## Can an infrared band get weaker as more molecules adsorb?

I am modelling the C–O stretch of CO on the basal plane of Ru as a layer of coupled dipoles, at coverages up to two thirds of a monolayer. I expected the integrated band intensity to be proportional to coverage. Can depolarization produce a maximum instead? Which dimensionless parameters decide this, and what happens when each is small or large?

---

## Answer

Yes. In a mean-field layer the intensity peaks at the coverage where electronic screening halves the local field, provided the layer can reach that coverage.

### Model

Take point dipoles normal to a perfect conductor, at height $d$ above its image plane. They occupy a fraction $\theta$ of a triangular lattice of spacing $a$, with one site per surface atom. For fields varying as $e^{-i\omega t}$, each dipole is $p=4\pi\varepsilon_0\alpha E_{\rm loc}$, with polarizability volume

$$\alpha=\alpha_e+\frac{\alpha_v\omega_0^2}{\omega_0^2-\omega^2-i\gamma\omega}.$$

The electronic and vibrational parts $\alpha_e,\alpha_v$, the frequency $\omega_0$ and the damping $\gamma$ are positive, independent of coverage, and include the molecule's own image. The other sites, at distances $r$, and their images give the full-layer dipole sum

$$U=\sum_{r\ne0}\left[\frac1{r^3}+\frac{r^2-8d^2}{(r^2+4d^2)^{5/2}}\right].$$

The mean-field premise is that every other site carries the dipole $\theta p$. Then $E_{\rm loc}=E_0-\theta U\alpha E_{\rm loc}$, where $E_0$ is the normal field without the layer, taken independent of frequency.

### Integrated intensity

With $x=\alpha_eU\theta$ and $b=\alpha_v/\alpha_e$, the response per site splits into partial fractions:

$$\chi=\frac{\theta\alpha}{1+\theta U\alpha}=\frac{\theta\alpha_e}{1+x}+\frac{\theta\alpha_v}{(1+x)^2}\,\frac{\omega_0^2}{\Omega^2-\omega^2-i\gamma\omega},$$

$$\Omega^2=\omega_0^2\left(1+\frac{bx}{1+x}\right).$$

The absorbed power is proportional to $\omega\,\mathrm{Im}\,\chi$, whose shape is $\gamma/(u^2+\gamma^2)$ with $u=\omega-\Omega^2/\omega$. The substitution $\omega\to\Omega^2/\omega$ shows that the two terms of $du=(1+\Omega^2/\omega^2)\,d\omega$ contribute equally to $\int\gamma\,du/(u^2+\gamma^2)=\pi$. Hence

$$I=\int_0^\infty\omega\,\mathrm{Im}\,\chi\,d\omega=\frac{\pi\omega_0^2}{2}\,\frac{\theta\alpha_v}{(1+\alpha_eU\theta)^2}.$$

Since $dI/d\theta\propto(1-x)/(1+x)^3$, the maximum lies at

$$\theta^*=\frac1{\alpha_eU},\qquad I_{\max}=\frac{\pi\omega_0^2\alpha_v}{8\alpha_eU}.$$

A peak below $\theta=2/3$ therefore requires $\alpha_eU>3/2$.

### Dimensional analysis

Seven parameters with two dimensions, length and time, form five groups: $\theta$, $\alpha_e/a^3$, $d/a$, $b$ and $\gamma/\omega_0$. Because $Ua^3$ is a function of $d/a$, the first three combine into $x=\theta/\theta^*$. The last two cancel from the normalized intensity,

$$\frac I{I_{\max}}=\frac{4x}{(1+x)^2},$$

which is unchanged by $x\to1/x$.

### Screening strength $x$

Expanding in $x$ and in $1/x$ gives:

| Regime | $I/I_{\max}$ | $\Omega/\omega_0$ |
|---|---|---|
| $x\to0$ | $4x(1-2x+\dots)$ | $1+\frac{bx}{2}\left[1-\left(1+\frac b4\right)x+\dots\right]$ |
| $x\to\infty$ | $\frac4x\left(1-\frac2x+\dots\right)$ | $\sqrt{1+b}\left[1-\frac{b}{2(1+b)x}+\dots\right]$ |

The leading intensity asymptotes, $4x$ and $4/x$, cross at $x=1$. There $\Omega^2$ has also completed half of its limiting shift, and $I/I_{\max}\approx1-(x-1)^2/4$. The intensity per molecule, $(1+x)^{-2}$ relative to an isolated one, is halved earlier, at $x=\sqrt2-1$.

### Vibrational strength $b$

At fixed $\alpha_e$, the intensity is proportional to $b$ and the peak coverage is independent of it. With $y=bx/(1+x)$, the frequency ratio $\Omega/\omega_0$ is $1+y/2-y^2/8+\dots$ for small $y$ and $\sqrt y\,[1+1/(2y)+\dots]$ for large $y$. The crossover, $y=1$, lies at $b=1+1/x$.

### Damping $\gamma$

The half-height points $u=\pm\gamma$ are $\omega_\pm=\sqrt{\Omega^2+\gamma^2/4}\pm\gamma/2$, so the full width is $\gamma$. For $\gamma\ll2\Omega$ they approach $\Omega\pm\gamma/2+\gamma^2/(8\Omega)$. For $\gamma\gg2\Omega$ they approach $\gamma+\Omega^2/\gamma$ and $\Omega^2/\gamma$. The area is the same in both regimes.

### Height $d/a$

Define $S_n=\sum_{r\ne0}(a/r)^n$, so that $S_3$ = 11.03 and $S_5$ = 6.762. For $d\ll a$, expanding each image term gives

$$Ua^3=2S_3-18S_5(d/a)^2+\dots$$

For large heights, write the image term as $-\partial_z^2(r^2+z^2)^{-1/2}$ at $z=2d$. Poisson summation over the reciprocal lattice vectors, of lengths $G$, followed by removal of the $r=0$ term, gives

$$U=\frac{S_3}{a^3}+\frac1{4d^3}-\frac{4\pi}{\sqrt3\,a^2}\sum_{G\ne0}Ge^{-2Gd}.$$

For $d\gg a$ the last sum decays exponentially, leaving $1/(4d^3)$ as the leading correction. Thus $\theta^*$ goes from $a^3/(2S_3\alpha_e)$ at small height to twice that at large height. The crossover, $Ua^3=3S_3/2$, lies at $d/a$ = 0.269.

### Numbers for a model of CO on the basal plane of Ru

Assume the model parameters $a$ = 2.7 Å, $d$ = 1 Å, $\alpha_e$ = 3 Å³, $\alpha_v$ = 0.3 Å³ and an isolated-molecule wavenumber of 2000 cm⁻¹. The Poisson formula gives $U$ = 0.733 Å⁻³, so $\alpha_eU$ = 2.20, which exceeds $3/2$.

| $\theta$ | $x$ | $I/I_{\max}$ | Relative intensity per molecule | Band shift (cm⁻¹) |
|---|---|---|---|---|
| 1/10 | 0.220 | 0.591 | 0.672 | 17.9 |
| 1/3 | 0.733 | 0.976 | 0.333 | 41.9 |
| $\theta^*$ = 0.455 | 1 | 1 | 1/4 | 49.4 |
| 2/3 | 1.47 | 0.964 | 0.164 | 58.6 |

In this model the intensity per molecule is halved at $\theta$ = 0.188. Between $\theta^*$ and $2/3$ the number of molecules grows by 47% while the band loses 3.6% of its area. With the same geometry, the peak stays below two thirds of a monolayer for $\alpha_e$ above 2.05 Å³; for smaller $\alpha_e$ the intensity rises over the whole range.

The maximum moves to lower coverage and becomes lower as $\alpha_e$ grows, as seen in the curves of $I/I_1=\theta/(1+\alpha_eU\theta)^2$ at fixed $U$ = 0.733 Å⁻³, where $I_1=\pi\omega_0^2\alpha_v/2$ is the intensity of a full layer without screening. For $\alpha_e$ = 1.5 Å³ the band is still growing at $\theta=2/3$, and for 2.05 Å³ it just levels off there. The model value of 3 Å³ gives a shallow maximum at $\theta^*$ = 0.455, while doubling it halves both the peak coverage and the peak intensity and makes the decline plain.

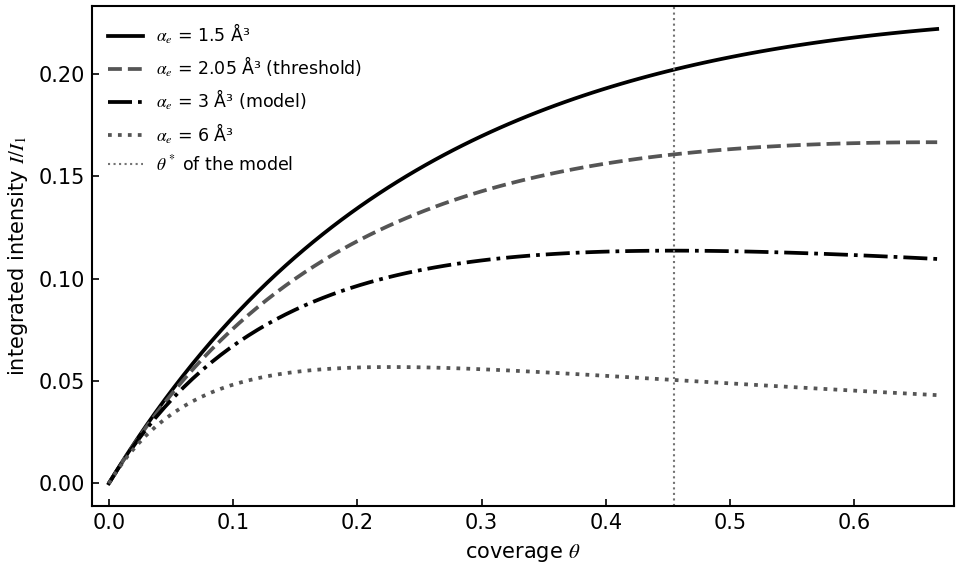

